# Oxide and oxynitride on Si₃N₄: a two-thickness model

**Model.** I keep two variables: the thickness $x_1$ of an outer SiO₂ layer and the thickness $x_2$ of a Si₂N₂O layer between it and thick, planar Si₃N₄. Molar volumes $V_i$ and O₂ permeabilities $P_i$ are constant. Silicon is immobile, O₂ reacts at the two buried interfaces, and N₂ escapes without affecting the rates. I fix the O₂ pressure at $p_0$ outside, $p_m<p_0$ between the layers and zero at the nitride. The quasi-steady molar fluxes are

$$J_1=\frac{P_1(p_0-p_m)}{x_1},\qquad J_2=\frac{P_2p_m}{x_2}.$$

The inner interface consumes $J_2$ and the middle one $J_1-J_2$, respectively by

$$4\,\mathrm{Si_3N_4}+3\,\mathrm{O_2}\to6\,\mathrm{Si_2N_2O}+2\,\mathrm{N_2},$$

$$2\,\mathrm{Si_2N_2O}+3\,\mathrm{O_2}\to4\,\mathrm{SiO_2}+2\,\mathrm{N_2}.$$

Hence $\dot x_1=\tfrac43V_1(J_1-J_2)$ and $\dot x_2=V_2[2J_2-\tfrac23(J_1-J_2)]$. With

$$w=\frac{V_2}{2V_1},\qquad K=\frac{P_2p_m}{P_1(p_0-p_m)},\qquad A=\tfrac43V_1P_1(p_0-p_m),$$

these become

$$\dot x_1=A\left(\frac1{x_1}-\frac K{x_2}\right),\qquad \dot x_2=Aw\left(4\frac{K}{x_2}-\frac1{x_1}\right).\tag{1}$$

**Constant ratio.** For $r=x_2/x_1$, (1) gives

$$\dot r=-\frac{A\,f(r)}{r\,x_1^2},\qquad f(r)=r^2+(w-K)r-4wK.\tag{2}$$

The roots of $f$ have opposite signs:

$$r_\pm=\tfrac12\left[K-w\pm\sqrt{(w-K)^2+16wK}\right].$$

Since $f=-3wK<0$ at $r=K$ and $f=3rK>0$ at $r/K=4$, I have $1<r_+/K<4$. At $r=r_+$ both layers therefore grow, and from zero thickness

$$x_1^2=Bt,\qquad x_2=r_+x_1,\qquad B=2(1-K/r_+)A.$$

**Other starting ratios.** I start with positive thicknesses and $r>K$, so that the middle reaction runs forward. By (2), $r$ moves monotonically toward $r_+$. For $r\ne r_+$, I integrate $d\ln x_1/dr=-(r-K)/f(r)$ by partial fractions:

$$x_1\,|r-r_+|^a\,(r-r_-)^{1-a}=\text{const},\qquad a=\frac{r_+-K}{r_+-r_-}.\tag{3}$$

The time follows from $Q=x_2^2+2wx_1x_2+4w^2x_1^2$. In $\dot Q$ the terms in $r$ and $1/r$ cancel, leaving

$$Q(t)=Q(0)+6Aw(K+w)\,t.\tag{4}$$

Because $r$ stays bounded, (4) makes $x_1$ grow without limit. Then (3) gives $|r-r_+|\propto x_1^{-1/a}$ at long times, with $a>0$: every such start approaches the constant ratio.

**Numbers.** I model an LPCVD nitride at 1200 °C in $p_0=$ 0.1 atm of O₂ with these assumed parameters:

- $V_1=$ 27 cm³/mol and $V_2=$ 36 cm³/mol;
- $P_1=$ 2 × 10⁻¹⁵ mol/(cm s atm) and $P_2=$ 10⁻¹⁶ mol/(cm s atm);
- $p_m=$ 0.05 atm.

The model gives $w=$ 0.667, $K=$ 0.0500, $r_+=$ 0.170, $1/a=$ 7.99 and $B=$ 0.508 nm²/s. After 3600 s from zero thickness, $x_1=$ 42.8 nm and $x_2=$ 7.25 nm.

Starting instead from $x_1=$ 10 nm and $x_2=$ 10 nm, I choose $r$, obtain $x_1$ from (3) and $t$ from (4):

| $r/r_+$ | $x_1$ (nm) | $x_2$ (nm) | $t$ (s) |
|---|---|---|---|
| 5.90 | 10 | 10 | 0 |
| 2 | 18.3 | 6.20 | 360 |
| 1.10 | 27.7 | 5.17 | 1130 |
| 1.01 | 37.4 | 6.41 | 2370 |

The oxynitride thins while $r/K>4$ and thickens afterwards, as (1) requires.

The plot below follows both thicknesses in time, with the parameters above, for growth from zero thickness and for the start from $x_1=$ 10 nm and $x_2=$ 10 nm. Growth from zero gives parallel straight lines on the logarithmic axes, with the constant ratio $r_+=$ 0.170. From the equal starting layers, the oxide grows throughout while the oxynitride passes through a minimum at the marked time, and both approach those lines.

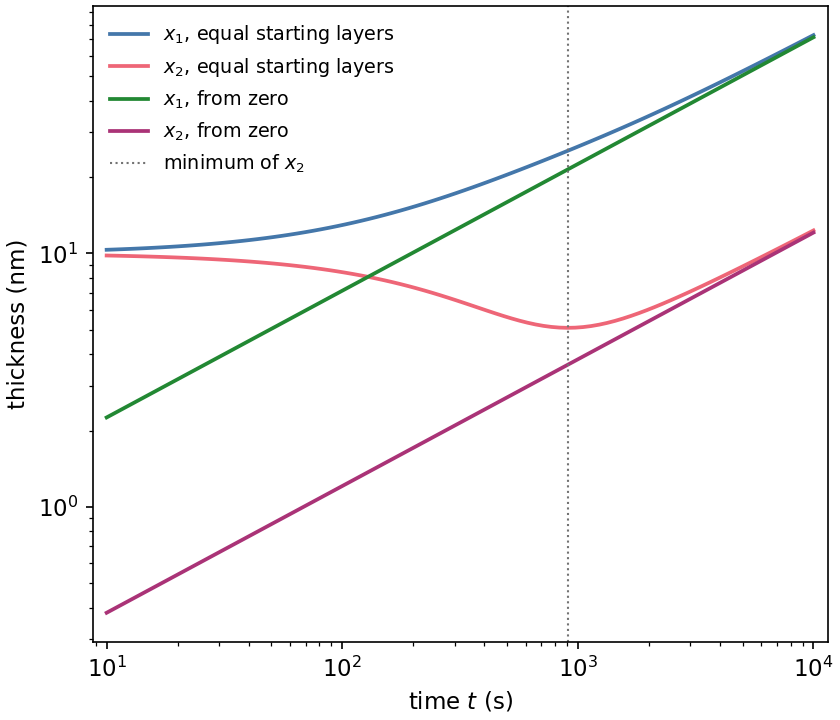

**General statement.** Under the same transport premises, let two layers on an oxygen-free substrate bind $n_1>n_2>0$ moles of O₂ and occupy volumes $v_1,v_2$ per mole of Si, with all consumed oxygen remaining in the layers. The balances are

$$\dot x_1=v_1\frac{J_1-J_2}{n_1-n_2},\qquad \dot x_2=v_2\left[\frac{J_2}{n_2}-\frac{J_1-J_2}{n_1-n_2}\right].$$

A constant ratio requires $\dot x_2=r\dot x_1$, and $J_2/J_1=K/r$ turns this into

$$r^2+(w-K)r-\frac{n_1}{n_2}wK=0,\qquad w=\frac{v_2}{v_1}.$$

My model has $n_1=1$, $n_2=\tfrac14$, $v_1=V_1$ and $v_2=V_2/2$, which reproduces $f(r)=0$. The factor four in $f$ is thus the ratio of oxygen contents per silicon atom, and the two in the denominator of $w$ counts the silicon atoms in Si₂N₂O.